# Proton transfer with a gating mode: the vibrationally non-adiabatic rate

We model a proton hop between two oxygens of BaZrO₃ as tunnelling between two localised vibrational states, whose coupling depends on the O–O distance. This page derives the Dogonadze–Kuznetsov–Levich rate for such a hop, adds the O–O distance as a Borgis–Hynes promoting mode, and evaluates the H/D ratio for a model hop.

## 1. Premises and conventions

State 1 has the proton bound to the donor oxygen, state 2 to the acceptor oxygen. $k$ is the rate constant for 1 → 2, $\Delta G$ is the energy of the relaxed product minus that of the relaxed reactant without the proton's vibrational energy, and $\beta=1/k_BT$.

1. **Weak coupling.** States 1 and 2 are coupled by a constant $V$, treated by Fermi's golden rule. State 1 is in thermal equilibrium before the hop.
2. **Proton.** In each state the proton has vibrational levels $\varepsilon_\mu$ (reactant) and $\varepsilon_\nu$ (product), which do not depend on the other coordinates. Level $\mu$ has the Boltzmann population $P_\mu$.
3. **Bath.** The lattice polarisation is a set of classical harmonic coordinates $q_j$ with force constants $f_j$. Their equilibrium positions differ by $g_j$ between the two states. They stand still during the time that determines the rate integral.
4. **Gating mode.** The O–O distance is $R=R_0+\delta R$, where $\delta R$ is a quantum harmonic oscillator of effective mass $M$ and frequency $\omega$. This oscillator is the same in both states and independent of the bath.
5. **Exponential coupling.** The logarithm of each vibronic coupling is kept to first order in $\delta R$:
$$C_{\mu\nu}(\delta R)=C^0_{\mu\nu}\,e^{-\alpha_{\mu\nu}\delta R}.$$
6. **Slow gating mode.** $\delta R$ changes so little during the relevant time that its coupling factor may be taken at time zero. Section 4 turns this into a formula.

## 2. The golden rule as a time integral

With initial states $i$ of population $p_i$ and final states $f$,
$$k=\frac{2\pi}{\hbar}\sum_{i,f}p_i|V_{fi}|^2\,\delta(E_i-E_f).$$

Insert $\delta(E)=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}e^{iEt/\hbar}dt$. By premises 2–4 the proton, the bath and the gating mode contribute separate factors:
$$k=\frac{1}{\hbar^2}\sum_{\mu\nu}P_\mu\int_{-\infty}^{\infty}dt\;e^{i(\varepsilon_\mu-\varepsilon_\nu)t/\hbar}\,B(t)\,\langle C_{\mu\nu}(t)\,C_{\mu\nu}(0)\rangle .\tag{1}$$

Here $C_{\mu\nu}(t)$ evolves under the gating oscillator. $B(t)$ is the bath factor, found next.

## 3. The bath factor

The bath energies of the two states are $\sum_j\frac12 f_jq_j^2$ and $\Delta G+\sum_j\frac12 f_j(q_j-g_j)^2$, apart from a common kinetic energy. Their difference is the energy gap
$$X=\Delta G+\lambda-\sum_j f_jg_jq_j,\qquad \lambda=\sum_j\tfrac12 f_jg_j^2 .$$

The $q_j$ are classical, independent and Gaussian in state 1, with $\langle q_j^2\rangle=k_BT/f_j$. So $X$ is Gaussian too, with mean $\Delta G+\lambda$ and variance
$$\sum_j f_j^2g_j^2\,\frac{k_BT}{f_j}=2\lambda k_BT .$$

Because the coordinates stand still, the bath factor is the average of a phase:
$$B(t)=\langle e^{-iXt/\hbar}\rangle=\exp\!\left[-\frac{i(\Delta G+\lambda)t}{\hbar}-\frac{\lambda k_BT\,t^2}{\hbar^2}\right].\tag{2}$$

**Rate at a fixed O–O distance.** For a constant coupling, put (2) into (1) and define
$$\Delta G_{\mu\nu}=\Delta G+\varepsilon_\nu-\varepsilon_\mu .$$

The integral is $\int e^{-iat-bt^2}dt=\sqrt{\pi/b}\;e^{-a^2/4b}$ with $a=(\Delta G_{\mu\nu}+\lambda)/\hbar$ and $b=\lambda k_BT/\hbar^2$. Hence
$$k=\sum_\mu P_\mu\sum_\nu\frac{|C_{\mu\nu}|^2}{\hbar}\sqrt{\frac{\pi}{\lambda k_BT}}\;\exp\!\left[-\frac{(\Delta G_{\mu\nu}+\lambda)^2}{4\lambda k_BT}\right].\tag{3}$$

## 4. Adding the gating mode

### The coupling correlation function

Drop the indices $\mu\nu$ for a moment. We need $\langle e^{A}e^{B}\rangle$ with $A=-\alpha\,\delta R(t)$ and $B=-\alpha\,\delta R(0)$. Two facts suffice:

- $[A,B]$ is a number for a harmonic oscillator, so $e^Ae^B=e^{A+B}e^{[A,B]/2}$.
- Bloch's theorem gives $\langle e^{L}\rangle=e^{\langle L^2\rangle/2}$ for any $L$ linear in position and momentum, in a thermal harmonic state.

Together,
$$\langle e^Ae^B\rangle=\exp\!\left[\tfrac12\langle A^2\rangle+\tfrac12\langle B^2\rangle+\langle AB\rangle\right],$$
because $\frac12\langle AB+BA\rangle+\frac12\langle AB-BA\rangle=\langle AB\rangle$. Therefore
$$\langle C(t)C(0)\rangle=(C^0)^2\exp\{\alpha^2[\sigma_R^2+J(t)]\},\qquad J(t)=\langle\delta R(t)\,\delta R(0)\rangle,\quad \sigma_R^2=J(0).\tag{4}$$

Write $\delta R=\sqrt{\hbar/2M\omega}\,(b+b^\dagger)$ with $b(t)=b\,e^{-i\omega t}$ and $\langle b^\dagger b\rangle=1/(e^{\beta\hbar\omega}-1)$. Then
$$J(t)=\frac{\hbar}{2M\omega}\left[\coth\frac{\beta\hbar\omega}{2}\cos\omega t-i\sin\omega t\right],\qquad
\sigma_R^2=\frac{\hbar}{2M\omega}\coth\frac{\beta\hbar\omega}{2}.\tag{5}$$

### The slow-mode step

Premise 6 replaces $J(t)$ by $J(0)=\sigma_R^2$ in (4). The coupling factor then leaves the time integral as the constant
$$\langle C^2\rangle=(C^0)^2e^{2\alpha^2\sigma_R^2}=(C^0)^2\exp\!\left[\frac{\alpha^2\hbar}{M\omega}\coth\frac{\beta\hbar\omega}{2}\right].\tag{6}$$

This is the average of $C^2$ over a Gaussian distribution of $\delta R$ with variance $\sigma_R^2$.

What did the step drop? A factor $\exp\{\alpha^2[J(t)-\sigma_R^2]\}$ under the integral. The exponent of the remaining integrand is stationary at
$$t^*=-\frac{i\hbar(\Delta G_{\mu\nu}+\lambda)}{2\lambda k_BT},$$
and on a contour through $t^*$ parallel to the real axis the integrand is a Gaussian of standard deviation $\hbar/\sqrt{2\lambda k_BT}$. The dropped factor must be close to 1 there. For $\Delta G_{\mu\nu}=0$ we have $t^*=-i\hbar\beta/2$, and (5) gives the dropped exponent at the centre:
$$\alpha^2[J(t^*)-\sigma_R^2]=-\frac{\alpha^2\hbar}{2M\omega}\tanh\frac{\beta\hbar\omega}{4}.\tag{7}$$

### The result

Restoring the indices,
$$\boxed{k=\sum_\mu P_\mu\sum_\nu\frac{|C^0_{\mu\nu}|^2}{\hbar}\sqrt{\frac{\pi}{\lambda k_BT}}\,\exp\!\left[\frac{\alpha_{\mu\nu}^2\hbar}{M\omega}\coth\frac{\beta\hbar\omega}{2}\right]\exp\!\left[-\frac{(\Delta G_{\mu\nu}+\lambda)^2}{4\lambda k_BT}\right]}\tag{8}$$

For $k_BT\gg\hbar\omega$, $\coth(\beta\hbar\omega/2)\to2k_BT/\hbar\omega$ and the promoting factor tends to $\exp(2\alpha^2k_BT/M\omega^2)$.

The promoting factor also adds to the apparent activation energy $E_a=-\partial\ln k/\partial\beta$. For one pair $\mu\nu$, differentiating the exponent in (6) gives
$$E_a^{\rm gate}=\frac{\hbar^2\alpha^2}{2M\sinh^2(\beta\hbar\omega/2)}.\tag{9}$$

It is positive and grows as $\alpha^2$.

## 5. Why deuterium has the larger α

We now need a model for the couplings. Let the proton move in two identical harmonic wells a distance $d$ apart, with the same force constant $f$ for H and D. Then $\Omega=\sqrt{f/m}$, the levels are spaced by $\hbar\Omega$, and $C_{\mu\nu}=V S_{\mu\nu}$ with the overlap $S_{\mu\nu}$ of the displaced oscillator functions.

With $b=m\Omega/\hbar$ (now a number, not an operator), the product of the two ground functions is
$$\varphi_0(q)\,\varphi_0(q-d)=\sqrt{b/\pi}\;e^{-bd^2/4}\,e^{-bu^2},\qquad u=q-\tfrac d2 .$$

In the Gaussian weight $\sqrt{b/\pi}\,e^{-bu^2}$ the mean of $u$ is 0 and that of $u^2$ is $1/2b$. Using $\varphi_1(q)=\sqrt{2b}\,q\,\varphi_0(q)$ and the abbreviation
$$y=\frac{bd^2}{2}=\frac{m\Omega d^2}{2\hbar},$$
the overlaps are

- $S_{00}=e^{-y/2}$,
- $S_{01}=\sqrt{2b}\,\langle u-\tfrac d2\rangle\,e^{-y/2}=-\sqrt y\,e^{-y/2}$, and $S_{10}=+\sqrt y\,e^{-y/2}$,
- $S_{11}=2b\,\langle u^2-\tfrac{d^2}{4}\rangle\,e^{-y/2}=(1-y)\,e^{-y/2}$.

For a straight O–H···O line with fixed O–H bond length $r$, $d=R-2r$, so a change of $R$ changes $d$ by the same amount. The slopes $\alpha_{\mu\nu}=-\partial\ln|S_{\mu\nu}|/\partial d$ follow from $\partial y/\partial d=2y/d$:
$$\alpha_{00}=\frac yd,\qquad \alpha_{01}=\alpha_{10}=\frac{y-1}{d},\qquad \alpha_{11}=\frac{y}{d}\,\frac{y-3}{y-1}.\tag{10}$$

Since $m\Omega=\sqrt{fm}$, $y$ scales as $\sqrt m$, and $y_D>y_H$. For $y>3$ all three slopes are positive and increase with $y$; for the last one this follows from $y(y-3)/(y-1)=y-2-2/(y-1)$. Hence $\alpha_D>\alpha_H$ for every pair. In particular, $\alpha_{00}$ scales as $\sqrt m$.

**Consequence for the H/D ratio.** Take the ground pair alone, with $P_0=1$. Its $\Delta G_{00}=\Delta G$ is the same for both isotopes, so the ratio of rates is the ratio of averaged squared couplings:
$$\rho_{00}=\exp\!\left[(y_D-y_H)-2(\alpha_D^2-\alpha_H^2)\,\sigma_R^2(T)\right],\tag{11}$$
where $\alpha_H$ and $\alpha_D$ are the values of $\alpha_{00}$. With a rigid O–O distance ($\sigma_R=0$) this ratio does not depend on temperature. With gating it falls on heating, because $\sigma_R^2$ grows with $T$ and $\alpha_D>\alpha_H$.

## 6. Numerical illustration: a hop in BaZrO₃

**Geometry.** In the cubic perovskite, with Zr at the cube corners and O at the edge midpoints, neighbouring oxygens are $a/\sqrt2$ apart. The compiled lattice constant $a=$ 4.191 Å (Evarestov 2010) gives 2.96 Å. We use this value at both temperatures below. The model assumes that the lattice around the proton shortens this distance by 0.50 Å, and that the O–H bond length is $r=$ 1.00 Å. This leaves $R_0=$ 2.46 Å and $d=$ 0.463 Å.

**Other model parameters.** All of these are assumed:

| Quantity | Value |
|---|---|
| level spacing $\hbar\Omega$ for H | 0.40 eV |
| coupling $V$ | 0.10 eV |
| reorganisation energy $\lambda$ | 0.80 eV |
| gating quantum $\hbar\omega$ | 30 meV |
| effective gating mass $M$ | 100 amu |

The two oxygen sites are taken as equivalent, so $\Delta G=0$. The model keeps the levels 0 and 1 in each well. The isotope masses are 1.008 and 2.014 amu. The rates below therefore belong to this model hop.

**Coupling parameters.** For D the level spacing is 0.283 eV. The overlap parameters are $y_H=$ 10.4 and $y_D=$ 14.6, both above 3. The ground-pair slopes are $\alpha_H=$ 22.4 Å⁻¹ and $\alpha_D=$ 31.6 Å⁻¹.

**Rates.** Equation (8), summed over the four pairs, gives:

| | $T=$ 300 K | $T=$ 400 K |
|---|---|---|
| $\sigma_R$ (Å) | 0.0365 | 0.0412 |
| promoting factor of pair 00, H | 3.79 | 5.47 |
| promoting factor of pair 00, D | 14.3 | 29.8 |
| $\rho_{00}$ from (11) | 19.2 | 13.3 |
| $k_H$ (s⁻¹) | 9.82 × 10⁶ | 8.58 × 10⁷ |
| $k_D$ (s⁻¹) | 5.28 × 10⁵ | 7.46 × 10⁶ |
| $k_H/k_D$ | 18.6 | 11.5 |

A rigid O–O distance would give $\rho_{00}=$ 72.5 at both temperatures. Gating lowers this ratio, and lowers it more at the higher temperature. By (9), at 300 K it makes the ground-pair activation energy of D larger than that of H by 27.7 meV.

The full ratio $k_H/k_D$ lies below $\rho_{00}$ because the pairs with an excited level matter more for D, whose levels are closer together. At 400 K they supply 14.5 % of $k_D$ and 1.10 % of $k_H$.

Letting the O–O distance fluctuate, as in (11), turns the constant ground-pair ratio into one that falls on heating; summing (8) over the four pairs then gives the full ratio $k_H/k_D$. The plot shows these three ratios against temperature, with $\hbar\omega=$ 30 meV, $M=$ 100 amu, $\lambda=$ 0.80 eV and $d=$ 0.463 Å held fixed. Both gated curves lie far below the rigid line, and the full ratio drops further below $\rho_{00}$ as the temperature rises.

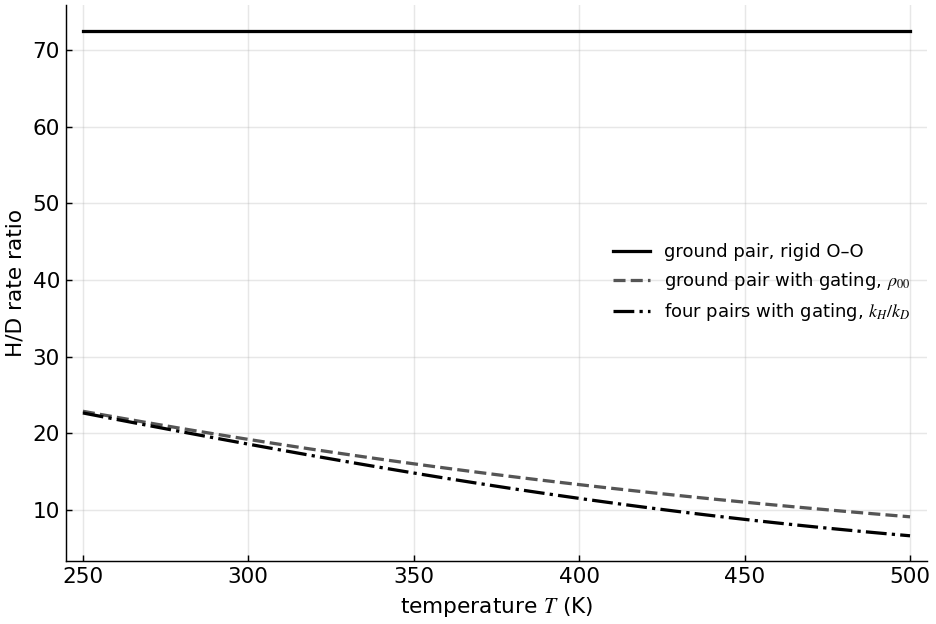

**Checking premise 6.** The dropped exponent (7) at 300 K is −0.0982 for H and −0.196 for D. Evaluating the time integral in (1) numerically with the full $J(t)$ multiplies the ground-pair rates by 0.901 for H and 0.812 for D. The ratio $\rho_{00}$ then changes from 19.2 to 21.3.

**Checking premise 5.** The ground overlap is a Gaussian in $d$, so its curvature can be kept. With $C_{00}^2\propto\exp[-2\alpha\,\delta R-(y/d^2)\,\delta R^2]$, the Gaussian average over $\delta R$ is
$$\frac{\langle C_{00}^2\rangle}{(C_{00}^0)^2}=\frac{1}{\sqrt{1+2s}}\exp\!\left[\frac{2\alpha^2\sigma_R^2}{1+2s}\right],\qquad s=\frac{y\,\sigma_R^2}{d^2}.$$

In the slow-mode limit at 300 K, this changes $\rho_{00}$ from 19.2 to 25.4; at 400 K it changes it from 13.3 to 20.4. The ratio still falls on heating.